# One collision that reproduces the snowplough law

A laser pulse on an oxide target launches a plume into oxygen. How long does its front take to reach a wafer at distance $L$? A model with one moving shell, one lump of gas and one collision gives the same arrival time as continuous sweeping.

## Premises and model system

- The plume is a thin, uniform hemispherical shell of mass $M$. It leaves $R=0$ at $t=0$ with radial speed $v_0$.
- The gas has uniform density $\rho_g$, is at rest until the shell meets it, and then moves with the shell.
- Pressure forces on the shell are neglected. Each element of solid angle therefore keeps its radial momentum, and so does the sum over the hemisphere. "Momentum" below means this sum of radial components.

The numbers describe a model plume for gate-oxide deposition, with an assumed mass $M=$ 10⁻⁹ kg and an assumed speed $v_0=$ 10000 m/s. The oxygen is at 20 Pa and 300 K, and $L=$ 25 mm. The ideal gas law gives $\rho_g = p\,m_{\mathrm{O_2}}/(k_BT)=$ 2.57 × 10⁻⁴ kg/m³.

The gas inside the hemisphere of radius $L$ has mass

$$m=\frac{2\pi}{3}\rho_g L^3,\qquad x=\frac{m}{M}.$$

Here $m=$ 8.40 × 10⁻⁹ kg and $x=$ 8.40.

## The smallest model: one lump

Gather all of this gas on one thin hemispherical shell at its mass-weighted mean radius,

$$\bar r=\frac{\int_0^L r\,2\pi\rho_g r^2\,dr}{\int_0^L 2\pi\rho_g r^2\,dr}=\frac{3L}{4}.$$

The motion now has two legs.

1. **Before the collision.** The plume covers $3L/4$ at speed $v_0$. This takes 1.88 µs.
2. **After the collision.** The shells stick together. Momentum conservation, $Mv_0=(M+m)v_1$, gives $v_1=v_0/(1+x)=$ 1060 m/s. The remaining $L/4$ takes 5.87 µs.

The arrival time is the sum:

$$t_L=\frac{3L}{4v_0}+\frac{L}{4}\,\frac{M+m}{Mv_0}=\frac{L}{v_0}\left(1+\frac{x}{4}\right).$$

For the model plume, $t_L=$ 7.75 µs. Multiplying by $Mv_0$ and inserting $m$ gives

$$ML+\frac{\pi}{6}\rho_gL^4=Mv_0t_L.$$

## The general statement

With continuous sweeping, the shell at radius $R$ carries the gas from all smaller radii:

$$\left(M+\frac{2\pi}{3}\rho_gR^3\right)\frac{dR}{dt}=Mv_0.$$

Integration from $R=0$ at $t=0$ gives

$$MR+\frac{\pi}{6}\rho_gR^4=Mv_0t.$$

At $R=L$ this is the one-lump result. The reason is visible when the gas term is written as a sum over gas elements $dm$ at radii $r$. Each element adds its mass to the shell over the remaining path $L-r$, so

$$Mv_0t_L=ML+\int(L-r)\,dm=ML+m(L-\bar r).$$

The arrival time depends on the gas through its total mass and mean radius, and the lump preserves both. The speed at $L$ also agrees, because the collected mass is the same.

The two motions differ on the way. Continuous sweeping gives

$$t(R)=\frac{R}{v_0}\left[1+\frac{x}{4}\left(\frac{R}{L}\right)^3\right].$$

| Radius | One lump, time in µs | Continuous gas, time in µs |
|---|---|---|
| $L/2$ | 1.25 | 1.58 |
| $3L/4$ | 1.88 | 3.54 |
| $L$ | 7.75 | 7.75 |

To compare another wafer distance, set up a new lump with the mass and mean radius that belong to that distance.

A lump set up for $L$ reproduces the continuous arrival time at $L$, but not at the radii on the way. The plot shows the time at which the shell reaches each radius in both motions, for the model plume with $L=$ 25 mm and $x=$ 8.40. The one-lump curve bends at $3L/4$ and stays below the continuous curve until the two touch at $R=L$ with the same slope, which means the same arrival time and the same speed.

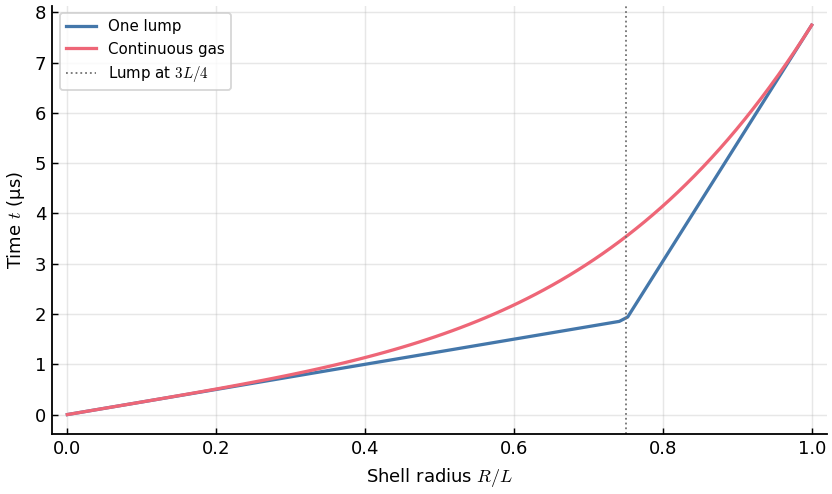

## Where the fourth root comes from

As $L$ grows at fixed $M$, $v_0$ and $\rho_g$, the ratio $x$ grows as $L^3$. The term $x/4$ then dominates the arrival time, so $t_L\propto L^4$. In terms of the running radius,

$$R\to\left(\frac{6Mv_0t}{\pi\rho_g}\right)^{1/4}\qquad(t\to\infty).$$

The local exponent at $R=L$ shows how far the plume has moved towards this limit:

$$\frac{d\ln R}{d\ln t}=\frac{1+x/4}{1+x}.$$

It falls from 1 at $x=0$ to $1/4$ as $x\to\infty$. For the model plume it is 0.330. At $t_L$ the limiting formula gives a radius of 27.6 mm instead of 25 mm. The ratio of these radii is $(1+4/x)^{1/4}$, which tends to 1 for large $x$.

## Checking the neglected back pressure

A gas pressure $p$ on the front exerts a summed radial force $2\pi R^2p$. Integrating this force over time along the continuous trajectory, and dividing by the initial momentum, gives

$$\frac{J}{Mv_0}=\frac{2\pi pL^3}{3Mv_0^2}\left(1+\frac{x}{2}\right).$$

For the model plume this is 3.4 %. The bracket contains $x\propto L^3$, so the fraction grows as $L^6$ at large $L$. The fourth-root limit therefore belongs to the model with back pressure set to zero.